# Which way does the resonance move, and by how much?

Take a model for $^{15}$N in a nitride film: a nuclear spin 1/2 in a static field of 1 T, with an assumed gyromagnetic ratio $|\gamma|/2\pi$ of 4 MHz/T. The $z$ axis is chosen so that the Larmor frequency $\omega_0=|\gamma|B_0$ is positive. A coil applies the linear field $2B_1\cos\omega t$ along $x$. The rf strength is $\omega_1=|\gamma|B_1$, with $\omega_1/2\pi$ equal to 50 kHz. Relaxation and couplings to other spins are left out.

**Question.** How does the resonance frequency respond if you

- A. double the static field at fixed $\omega_1$,
- B. double $\omega_1$ at fixed static field,
- C. double both,
- D. replace the linear field by its co-rotating half, with the same $\omega_1$,
- E. detune the rotating field of D by 500 kHz, first below and then above the Larmor frequency?

## The result you need

The Hamiltonian is

$$H/\hbar=\omega_0 I_z+2\omega_1\cos(\omega t)\,I_x .$$

In the frame rotating at $\omega$ it becomes

$$H'/\hbar=(\omega_0-\omega)I_z+\omega_1 I_x+\omega_1\left(I_x\cos2\omega t-I_y\sin2\omega t\right).$$

The rotating-wave approximation drops the last bracket, which is the counter-rotating half of the field. To keep its leading effect, write the bracket term as $\tfrac12\omega_1(I_+e^{2i\omega t}+I_-e^{-2i\omega t})$. For $\omega_1$ and $|\omega_0-\omega|$ much smaller than $2\omega$, the high-frequency expansion adds the commutator of the two Fourier parts divided by $2\omega$:

$$\frac{1}{2\omega}\left[\frac{\omega_1 I_+}{2},\frac{\omega_1 I_-}{2}\right]=\frac{\omega_1^2}{4\omega}I_z .$$

The effective Hamiltonian is therefore

$$H_\text{eff}/\hbar=\left(\omega_0-\omega+\frac{\omega_1^2}{4\omega}\right)I_z+\omega_1I_x .$$

Resonance means that the $I_z$ coefficient vanishes. To second order in $\omega_1$ this gives the Bloch–Siegert shift

$$\omega_\text{res}=\omega_0+\frac{\omega_1^2}{4\omega_0}.$$

For E you need a single rotating field of signed frequency $\omega_r$. Define the offset $D=\omega_0-\omega_r$. In the frame of this field the Hamiltonian is the static $D I_z+\omega_1I_x$, and the spin precesses at $\sqrt{D^2+\omega_1^2}$. Back in the laboratory frame, the precession frequency has shifted by

$$\delta=\operatorname{sgn}(D)\left(\sqrt{D^2+\omega_1^2}-|D|\right)\approx\frac{\omega_1^2}{2D}\qquad(|D|\gg\omega_1).$$

The shift has the sign of $D$, so it points away from the irradiation. The counter-rotating half fits the same rule: it has $\omega_r=-\omega$, hence $D\approx2\omega_0$, and the rule returns $\omega_1^2/(4\omega_0)$.

## Predict by reasoning

**A.** The counter-rotating half sits about $2\omega_0$ below the Larmor frequency. Doubling the static field doubles this distance. The shift stays upward and halves.

**B.** The shift is quadratic in $\omega_1$. It stays upward and becomes four times as large.

**C.** The factor 4 from the rf field meets the factor 1/2 from the static field. The upward shift doubles.

**D.** The source of the shift is gone. The Hamiltonian in the rotating frame is static without any approximation, and resonance lies at $\omega=\omega_0$.

**E.** Irradiation from below pushes the precession frequency up, and irradiation from above pushes it down by the same amount. Since the detuning is smaller than $2\omega_0$, the size exceeds the original Bloch–Siegert shift.

## Check by calculation

The starting Larmor frequency is 4 MHz. Dividing the shift formula by $2\pi$ gives $f_1^2/(4f_0)$, with $f_1=\omega_1/2\pi$ and $f_0=\omega_0/2\pi$.

The table also lists a measure of the error made by the rotating-wave approximation. If you drive at $\omega=\omega_0$, the effective axis leaves the transverse plane by the angle $\theta$, where $\tan\theta=\omega_1/(4\omega_0)$. The approximation sets this angle to zero.

| Case | Resonance shift (Hz) | Tilt $\theta$ (degrees) |
|---|---:|---:|
| Start | +156 | 0.179 |
| A: static field doubled | +78.1 | 0.0895 |
| B: rf field doubled | +625 | 0.358 |
| C: both doubled | +312 | 0.179 |
| D: co-rotating half | 0 | 0 |

Case C separates two questions. The shift in hertz doubles, while the tilt stays the same because it depends on the ratio $\omega_1/\omega_0$. A larger shift in hertz therefore does not by itself mean a poorer rotating-wave approximation.

For E, the square-root formula gives these shifts of the precession frequency:

| Position of the rotating field | Shift (kHz) |
|---|---:|
| 500 kHz below the Larmor frequency | +2.49 |
| 500 kHz above the Larmor frequency | −2.49 |

The short formula $\omega_1^2/(2D)$ gives a magnitude of 2.50 kHz. The two values agree to within one percent.

The step from the square-root formula to $\omega_1^2/(2|D|)$ is shown in the figure, which plots the size of both shifts against the offset at fixed $\omega_1/2\pi$ = 50 kHz. The short formula is too large at small offsets, and the curves merge for $|D|\gg\omega_1$. Both marked offsets, that of case E and $2\omega_0$ for the counter-rotating half, lie in this merged range, with the smaller shift at the larger offset.

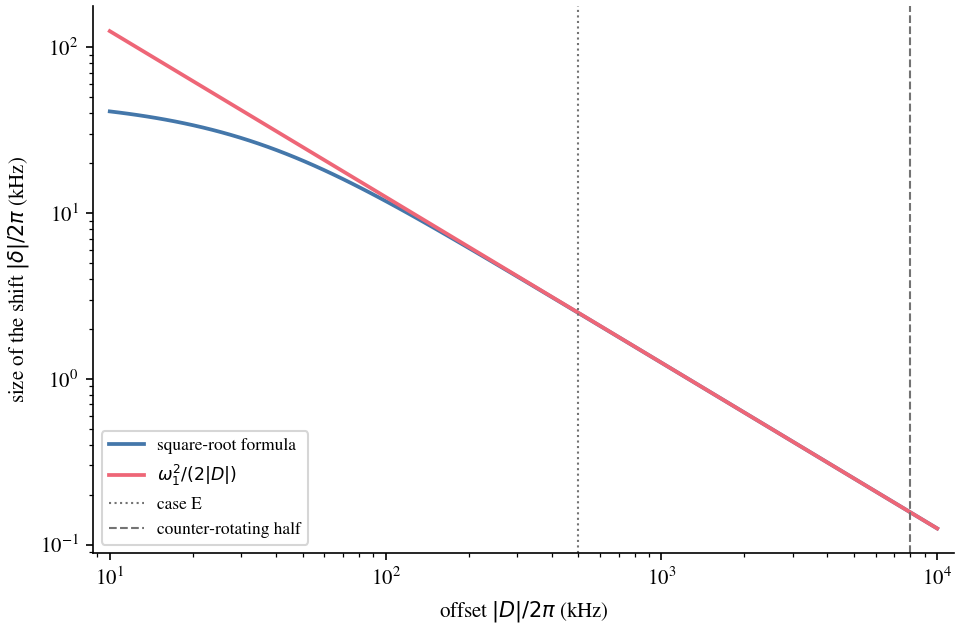

To predict a further change, first locate each rotating component relative to the Larmor frequency: its side fixes the sign. For a component with $|D|\gg\omega_1$, the size then follows from $\omega_1^2/(2|D|)$.